\section*{1. Premises and conventions}

The characteristic values of Mathieu's equation
\begin{equation}\label{eq:mathieu}
y''+(a-2q\cos 2x)\,y=0 ,
\end{equation}
with $q$ real, are the values of $a$ for which a non-zero solution satisfies $y(x+2\pi)=y(x)$. They are the eigenvalues of
\begin{equation}
H=H_0+qW,\qquad H_0=-\frac{d^2}{dx^2},\qquad W=2\cos 2x ,
\end{equation}
on a ring, with the scalar product $\langle f|g\rangle=\int_0^{2\pi}f^*g\,dx$. The value that tends to $r^2$ as $q\to0$ is called $a_r$ if its eigenfunction is even in $x$ ($r=0,1,2,\dots$) and $b_r$ if it is odd ($r=1,2,\dots$). We expand these values in powers of $q$ at fixed $r$.

The orthonormal eigenfunctions of $H_0$, with eigenvalues $r^2$, are
\begin{equation}
c_0=\frac{1}{\sqrt{2\pi}},\qquad c_r=\frac{\cos rx}{\sqrt\pi},\qquad s_r=\frac{\sin rx}{\sqrt\pi}\quad(r\ge1).
\end{equation}
The symbol $u_r$ stands for either $c_r$ or $s_r$.

\section*{2. Symmetry and matrix elements}

Each level with $r\ge1$ is doubly degenerate at $q=0$. However, $H$ commutes with the reflection $x\to-x$ and with the translation $x\to x+\pi$. It therefore acts separately on four classes: cosines of even $r$, cosines of odd $r$, sines of even $r$ and sines of odd $r$. Within a class the eigenvalues of $H_0$ are simple, so non-degenerate perturbation theory applies to each class.

The product formulas
\begin{equation}
\begin{aligned}
2\cos2x\,\cos rx&=\cos(r+2)x+\cos(r-2)x,\\
2\cos2x\,\sin rx&=\sin(r+2)x+\sin(r-2)x
\end{aligned}
\end{equation}
give the action of $W$:
\begin{equation}\label{eq:W}
\begin{aligned}
Wc_0&=\sqrt2\,c_2, & Wc_2&=\sqrt2\,c_0+c_4,\\
Wc_1&=c_1+c_3, & Ws_1&=-s_1+s_3,\\
Ws_2&=s_4, & Wu_r&=u_{r-2}+u_{r+2}\quad(r\ge3).
\end{aligned}
\end{equation}
The factor $\sqrt2$ comes from the normalisation of $c_0$. The diagonal terms at $r=1$ come from $\cos(-x)=\cos x$ and $\sin(-x)=-\sin x$. The function $s_2$ has no lower neighbour because $\sin(r-2)x$ vanishes at $r=2$.

The translation $x\to x+\pi/2$ leaves $H_0$ unchanged and reverses the sign of $W$. Up to signs, it preserves $c_r$ and $s_r$ for even $r$ and exchanges them for odd $r$. Hence
\begin{equation}\label{eq:parity}
\begin{aligned}
a_r(-q)&=a_r(q),\quad b_r(-q)=b_r(q) && (r\text{ even}),\\
a_r(-q)&=b_r(q) && (r\text{ odd}).
\end{aligned}
\end{equation}
For even $r$ the series thus contain no odd powers of $q$.

By the Kato--Rellich theorem, a simple eigenvalue of a self-adjoint $H_0$, lying at a distance $d$ from the rest of the spectrum, has a convergent power series under a bounded self-adjoint perturbation $qW$ for $|q|\,\|W\|<d/2$. Here $\|W\|=2$, so $|q|<d/4$ suffices. Within the classes, $d=4$ for $a_0$ and $a_2$, $d=8$ for $a_1$ and $b_1$, $d=12$ for $b_2$, and $d=4(r-1)$ for $r\ge3$. All the series therefore converge for $|q|<1$.

\section*{3. The perturbation recursion}

Write $a=\sum_n\lambda_nq^n$ and $y=\sum_ny_nq^n$, with $\lambda_0=r^2$ and $y_0=u_r$. Fix the normalisation by $\langle y_0|y_n\rangle=0$ for $n\ge1$. The coefficient of $q^n$ in $Hy=ay$ is
\begin{equation}\label{eq:rec}
(H_0-r^2)\,y_n=-Wy_{n-1}+\sum_{j=1}^{n}\lambda_j\,y_{n-j}.
\end{equation}
Projection on $y_0$ annihilates the left side and leaves
\begin{equation}\label{eq:lam}
\lambda_n=\langle y_0|W|y_{n-1}\rangle .
\end{equation}
Projecting the $n=1$ equation on the other members $u_k$ of the class determines $y_1$, and with it $\lambda_2$:
\begin{equation}\label{eq:second}
\begin{aligned}
\lambda_1&=\langle u_r|W|u_r\rangle,\\
y_1&=\sum_{k\ne r}\frac{\langle u_k|W|u_r\rangle}{r^2-k^2}\,u_k,\qquad
\lambda_2=\sum_{k\ne r}\frac{|\langle u_k|W|u_r\rangle|^2}{r^2-k^2}.
\end{aligned}
\end{equation}
For the third order, insert $Wy_0=\lambda_1y_0-(H_0-r^2)y_1$ into $\lambda_3=\langle Wy_0|y_2\rangle$ and use the $n=2$ equation:
\begin{equation}\label{eq:third}
\lambda_3=-\langle y_1|(H_0-r^2)y_2\rangle=\langle y_1|W|y_1\rangle-\lambda_1\langle y_1|y_1\rangle .
\end{equation}

\section*{4. Evaluation}

\paragraph{Case $r=0$.} Here $y_0=c_0$, and $\lambda_1=\lambda_3=\lambda_5=0$ by \eqref{eq:parity}. The first equation of \eqref{eq:rec} is $H_0y_1=-\sqrt2\,c_2$, so
\begin{equation}
y_1=-\frac{\sqrt2}{4}\,c_2,\qquad \lambda_2=\sqrt2\left(-\frac{\sqrt2}{4}\right)=-\frac12 .
\end{equation}
The second equation is
\begin{equation}
H_0y_2=\frac{\sqrt2}{4}\left(\sqrt2\,c_0+c_4\right)-\frac12c_0=\frac{\sqrt2}{4}\,c_4,
\qquad\text{so}\qquad y_2=\frac{\sqrt2}{64}\,c_4 .
\end{equation}
The third equation is
\begin{equation}
H_0y_3=-Wy_2+\lambda_2y_1=-\frac{\sqrt2}{64}(c_2+c_6)+\frac{\sqrt2}{8}\,c_2
=\frac{7\sqrt2}{64}\,c_2-\frac{\sqrt2}{64}\,c_6 .
\end{equation}
Dividing the two terms by the eigenvalues $4$ and $36$ and applying \eqref{eq:lam} gives
\begin{equation}
y_3=\frac{7\sqrt2}{256}\,c_2-\frac{\sqrt2}{2304}\,c_6,\qquad
\lambda_4=\sqrt2\cdot\frac{7\sqrt2}{256}=\frac{7}{128}.
\end{equation}

\paragraph{Case $r=1$.} By \eqref{eq:W}, $\lambda_1=+1$ for $c_1$ and $\lambda_1=-1$ for $s_1$. In both classes the sum for $\lambda_2$ has the single term $k=3$:
\begin{equation}
\lambda_2=\frac{1}{1-9}=-\frac18 .
\end{equation}

\paragraph{Case $r=2$.} Both first-order terms vanish. The cosine couples to $c_0$ and $c_4$, whereas the sine couples to $s_4$ alone:
\begin{equation}
\lambda_2(c_2)=\frac{2}{4-0}+\frac{1}{4-16}=\frac{5}{12},\qquad
\lambda_2(s_2)=\frac{1}{4-16}=-\frac1{12}.
\end{equation}

\paragraph{Case $r\ge3$.} Again $\lambda_1=0$. In either class both neighbours are present with matrix element $1$, so
\begin{equation}\label{eq:general}
\lambda_2=\frac{1}{r^2-(r-2)^2}+\frac{1}{r^2-(r+2)^2}
=\frac{1}{4(r-1)}-\frac{1}{4(r+1)}=\frac{1}{2(r^2-1)} .
\end{equation}
The first-order function is
\begin{equation}
y_1=\frac{u_{r-2}}{4(r-1)}-\frac{u_{r+2}}{4(r+1)} .
\end{equation}
Since $W$ does not connect $u_{r-2}$ with $u_{r+2}$, equation \eqref{eq:third} reduces to diagonal elements of $W$, and these vanish except on $u_1$. Thus $\lambda_3=0$ for $r\ge4$. For $r=3$ the coefficient of $u_1$ is $1/8$, which gives $\lambda_3=+1/64$ for the cosine and $-1/64$ for the sine.

\paragraph{Result.} Collecting the four cases,
\begin{equation}\label{eq:result}
\begin{aligned}
a_0&=-\frac{q^2}{2}+\frac{7q^4}{128}+O(q^6),\\
a_1&=1+q-\frac{q^2}{8}+O(q^3), & b_1&=1-q-\frac{q^2}{8}+O(q^3),\\
a_2&=4+\frac{5q^2}{12}+O(q^4), & b_2&=4-\frac{q^2}{12}+O(q^4),
\end{aligned}
\end{equation}
and, through second order,
\begin{equation}\label{eq:resultr}
a_r\simeq b_r\simeq r^2+\frac{q^2}{2(r^2-1)}\qquad(r\ge3).
\end{equation}
The remainder in \eqref{eq:resultr} is $O(q^4)$ for $r\ge4$. For $r=3$ it is $\pm q^3/64+O(q^4)$, with the upper sign for $a_3$.

The characteristic values $a_0$, $b_1$ and $a_1$ are plotted against $q$, both from the truncated series \eqref{eq:result} and from a numerical diagonalisation of the matrix of $H$ in plane waves. The pair at $r=1$ splits linearly, while $a_0$ falls quadratically at first. The series follow the matrix values closely for $q<1$, where convergence is guaranteed, and depart from them at larger $q$, with the largest error at $q=2$ in $a_0$.

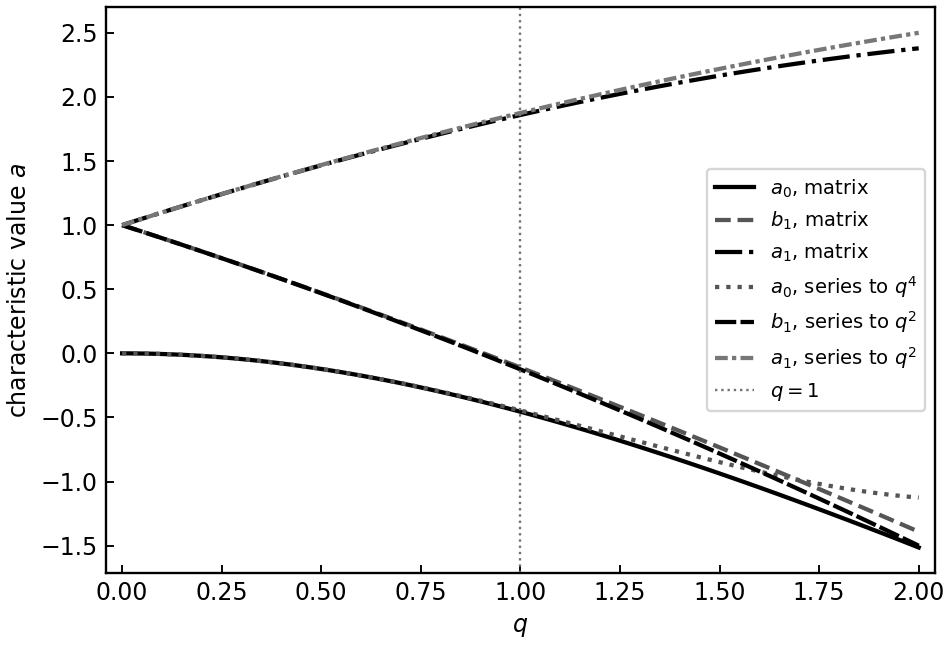

\section*{5. The box}

Let a particle of mass $M$ move between impenetrable walls at $z=0$ and $z=L$ in the potential $V_1\cos(2\pi z/L)$:
\begin{equation}
-\frac{\hbar^2}{2M}\frac{d^2\psi}{dz^2}+V_1\cos\frac{2\pi z}{L}\,\psi=E\psi,\qquad \psi(0)=\psi(L)=0 .
\end{equation}
The substitution
\begin{equation}
x=\frac{\pi z}{L},\qquad E_L=\frac{\pi^2\hbar^2}{2ML^2},\qquad a=\frac{E}{E_L},\qquad q=\frac{V_1}{2E_L}
\end{equation}
produces \eqref{eq:mathieu} with $y(0)=y(\pi)=0$. The coefficient $\cos2x$ is even about both $0$ and $\pi$. By uniqueness for the initial-value problem, a solution vanishing at these points is odd about both, so that $y(x+2\pi)=-y(-x)=y(x)$. Conversely, an odd solution of period $2\pi$ vanishes at $0$ and $\pi$. The box levels are therefore $E_r=E_Lb_r(q)$, with series that converge for $|V_1|<2E_L$. Through second order,
\begin{equation}
\begin{aligned}
E_1&\simeq E_L-\frac{V_1}{2}-\frac{V_1^2}{32E_L},\qquad
E_2\simeq4E_L-\frac{V_1^2}{48E_L},\\
E_r&\simeq r^2E_L+\frac{V_1^2}{8(r^2-1)E_L}\qquad(r\ge3).
\end{aligned}
\end{equation}

\section*{6. The sixfold rotor}

As a model of the methyl torsion of toluene, take a rigid threefold top turning through an angle $\varphi$ against a twofold frame, without overall rotation. The potential has the periods $2\pi/3$ and $\pi$, and hence their difference $\pi/3$. The model retains its lowest harmonic:
\begin{equation}\label{eq:rotor}
H_{\rm rot}=-B\frac{d^2}{d\varphi^2}+\frac{V_6}{2}(1-\cos6\varphi),\qquad \psi(\varphi+2\pi)=\psi(\varphi).
\end{equation}
Here $B=\hbar^2/(2I)$, $I$ is the reduced moment of inertia, and $V_6>0$ is the barrier height. Energies are measured from the potential minimum.

Put $x=3\varphi+\pi/2$. Then $\cos6\varphi=-\cos2x$ and $d^2/d\varphi^2=9\,d^2/dx^2$, so the eigenvalue equation becomes \eqref{eq:mathieu} with
\begin{equation}\label{eq:map}
q=\frac{V_6}{36B},\qquad E=\frac{V_6}{2}+9Ba .
\end{equation}
The boundary condition now requires the period $6\pi$ in $x$. A free state $e^{im\varphi}$, with $m$ an integer, is proportional to $e^{i\nu x}$ with $\nu=m/3$. The perturbation changes $m$ by $\pm6$, so each residue of $m$ modulo $6$ defines an invariant subspace.

\paragraph{$m$ a multiple of $3$.} These states have the period $2\pi$ in $x$, and the results of Section 4 apply with $r=|m|/3$. To leading order, \eqref{eq:result} splits the pairs $|m|=3$ and $|m|=6$ by
\begin{equation}\label{eq:split}
\begin{aligned}
\Delta_3&=9B(a_1-b_1)\simeq18Bq=\frac{V_6}{2},\\
\Delta_6&=9B(a_2-b_2)\simeq\frac{9Bq^2}{2}=\frac{V_6^2}{288B}.
\end{aligned}
\end{equation}
The lower state at $|m|=3$ belongs to $b_1$. Its zero-order function is $\sin x=\cos3\varphi$, whose density peaks at the potential minima.

\paragraph{Other $m$.} Here $\nu$ is not an integer, and the unperturbed gaps within a subspace are
\begin{equation}
|(\nu+2k)^2-\nu^2|=4|k|\,|\nu+k|\ge\frac43\qquad(k=\pm1,\pm2,\dots).
\end{equation}
The non-degenerate series thus converges for $|q|<1/3$. Since $W=e^{2ix}+e^{-2ix}$ couples $\nu$ to $\nu\pm2$ with matrix element $1$, the sum \eqref{eq:general} holds with $\nu$ in place of $r$. The translation by $\pi/2$ preserves each subspace and so removes the odd orders. With \eqref{eq:map},
\begin{equation}\label{eq:frac}
E_m=\frac{V_6}{2}+Bm^2+\frac{V_6^2}{32B(m^2-9)}+O(Bq^4).
\end{equation}
Complex conjugation commutes with $H_{\rm rot}$ and exchanges the distinct subspaces of $m$ and $-m$, so these levels remain doubly degenerate.

\section*{7. Numerical illustration}

Take the assumed model parameters $B/hc=5\ \mathrm{cm}^{-1}$ and $V_6/hc=6\ \mathrm{cm}^{-1}$; the energies below are those of this model. Then $q=0.0333$, which is less than $1/3$, so all the series converge.

The series column follows from \eqref{eq:result}, \eqref{eq:map} and \eqref{eq:frac}. The last column is obtained by diagonalising \eqref{eq:rotor} in the normalised free states with $|m|\le18$, where its matrix is
\begin{equation}
\langle m|H_{\rm rot}|m'\rangle=\left(Bm^2+\frac{V_6}{2}\right)\delta_{mm'}-\frac{V_6}{4}\,\delta_{|m-m'|,6}.
\end{equation}

\begin{center}
\begin{tabular}{cllrr}
\hline
 & & & \multicolumn{2}{c}{$E/hc$ in $\mathrm{cm}^{-1}$}\\
$|m|$ & Zero-order function & Label & Series & Matrix\\
\hline
0 & constant & $a_0$ & 2.97500 & 2.97500\\
1 & $e^{\pm i\varphi}$ & $|\nu|=1/3$ & 7.97187 & 7.97188\\
2 & $e^{\pm2i\varphi}$ & $|\nu|=2/3$ & 22.95500 & 22.95503\\
3 & $\cos3\varphi$ & $b_1$ & 46.49375 & 46.49378\\
3 & $\sin3\varphi$ & $a_1$ & 49.49375 & 49.49372\\
4 & $e^{\pm4i\varphi}$ & $|\nu|=4/3$ & 83.03214 & 83.03212\\
5 & $e^{\pm5i\varphi}$ & $|\nu|=5/3$ & 128.01406 & 128.01406\\
6 & $\sin6\varphi$ & $b_2$ & 182.99583 & 182.99583\\
6 & $\cos6\varphi$ & $a_2$ & 183.02083 & 183.02083\\
\hline
\end{tabular}
\end{center}

The largest difference between the two columns, before rounding, is 0.000026 $\mathrm{cm}^{-1}$. By \eqref{eq:split}, the barrier splits the $|m|=3$ pair in first order by $\Delta_3/hc=3.00\ \mathrm{cm}^{-1}$ and the $|m|=6$ pair in second order by $\Delta_6/hc=0.0250\ \mathrm{cm}^{-1}$.